A rising drain voltage drives current through the gate–drain (Miller) capacitance of an off transistor and lifts its gate. One circuit node, the gate, suffices to calculate the lift.

The model

Voltages are measured from the source. Constant capacitances Cgs and Cgd join the gate to source and drain. A resistance Rg, internal plus external, joins it to a driver held at Voff. There is no inductance. The drain voltage vd rises from 0 with slope s, reaches V at T = V/s and stays there. The gate starts at Voff, and the channel is off while the gate is below the threshold Vth > Voff.

Predict: which capacitance sets the gate's time constant?

Let u be the gate's rise above Voff. Kirchhoff's current law gives

Cgd d(vd − u)/dt = Cgs du/dt + u/Rg.

Both capacitances count. With C = Cgs + Cgd and τ = Rg C,

du/dt + u/τ = (Cgd/C) dvd/dt. (1)

During the ramp, u = Rg Cgd s [1 − exp(−t/τ)]. Afterwards u decays, so the peak comes at t = T:

uₚ = Rg Cgd s [1 − exp(−V/(s Rg C))]. (2)

False turn-on is avoided if

Voff + uₚ < Vth. (3)

Predict: does the peak grow without limit as the ramp steepens?

Put x = T/τ and U = V Cgd/C. Then

uₚ = U f(x), with f(x) = (1 − e⁻ˣ)/x = ∫₀¹ exp(−xz) dz.

The integral shows that f falls monotonically from 1 to 0 as x increases. The peak therefore grows with s and Rg but stays below U, the capacitive divider voltage.

Define m = (Vth − Voff)/U. If m ≥ 1, every slope is safe. Otherwise the critical ramp satisfies 1 − e⁻ˣ = mx. Substituting y = x − 1/m gives y eʸ = −exp(−1/m)/m. The solution y = −1/m is the spurious root x = 0; the other lies on the principal Lambert branch W₀:

x* = 1/m + W₀(−exp(−1/m)/m), s* = V/(τx*). (4)

Numbers

Take a model SiC MOSFET at 175 °C with Voff = −4 V. Assume V = 800 V, Cgs = 2 nF, Cgd = 20 pF, Rg = 10 Ω and Vth = 2 V at that temperature. The results belong to this model: τ = 20.2 ns and U = 7.92 V.

Predict: can this gate reach threshold?

Yes, since m = 0.757 is below 1. Equation (2) gives:

- s = 20 V/ns: uₚ = 3.45 V, gate peak -0.55 V, off.
- s = 50 V/ns: uₚ = 5.47 V, gate peak 1.47 V, off.
- s = 100 V/ns: uₚ = 6.54 V, gate peak 2.54 V, false turn-on.

Equation (4) puts the boundary at s* = 67.8 V/ns. With zero off-state bias it drops to 10.2 V/ns.

Condition (3) can be read from a plot of the gate peak Voff + uₚ against the slope s, drawn for Voff = −4 V and for zero bias, with Rg = 10 Ω, V = 800 V and the capacitances held fixed. Each curve crosses the threshold at its own s*, 67.8 V/ns with the negative bias and 10.2 V/ns without it, and steeper ramps cause false turn-on. For very steep ramps both curves level off, as the lift approaches the divider voltage U = 7.92 V.

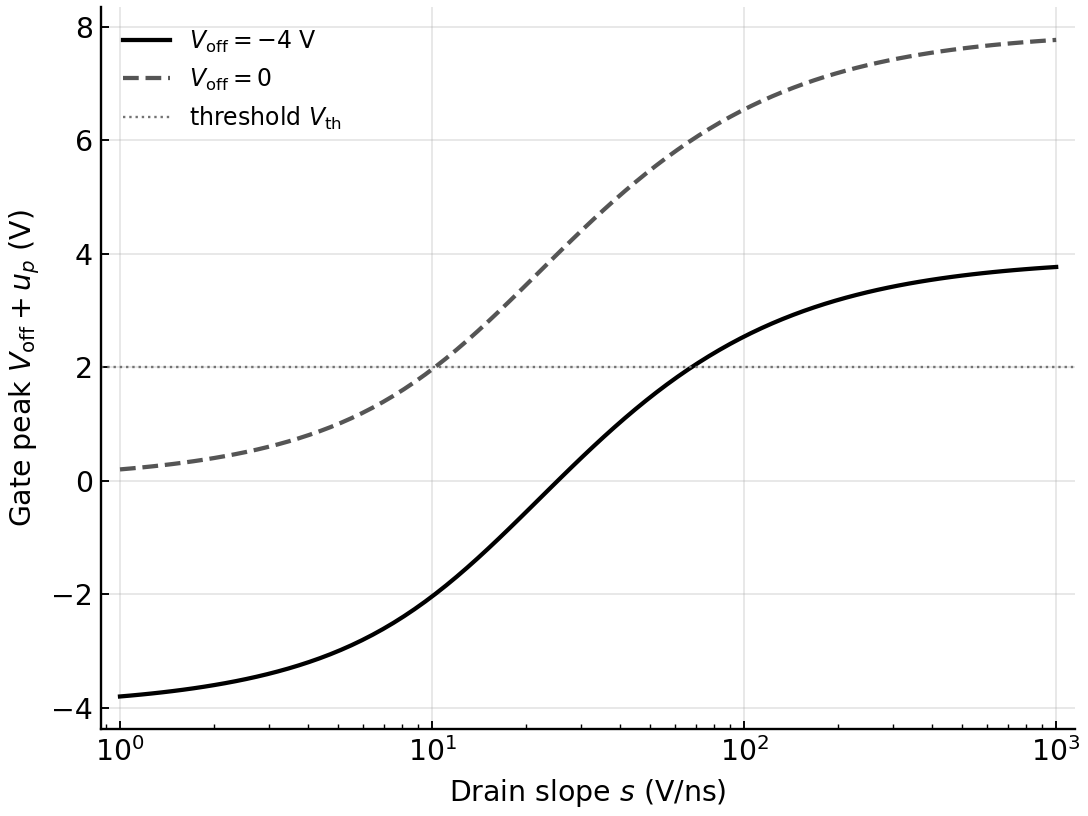

The general statement

Predict: can a curved drain waveform with the same total rise V and slopes between 0 and s lift the gate higher?

Integrating (1) for any waveform gives

u(t) = (Cgd/C) ∫₀ᵗ exp[−(t − t′)/τ] (dvd/dt′) dt′.

The weight is at most 1, so u ≤ U again. It is also largest for the most recent times, so the integral is greatest when the whole rise arrives at slope s in the last interval T. That is the linear ramp. For constant capacitances and no inductance, (2) thus bounds all these waveforms, and (3) keeps the channel off for each.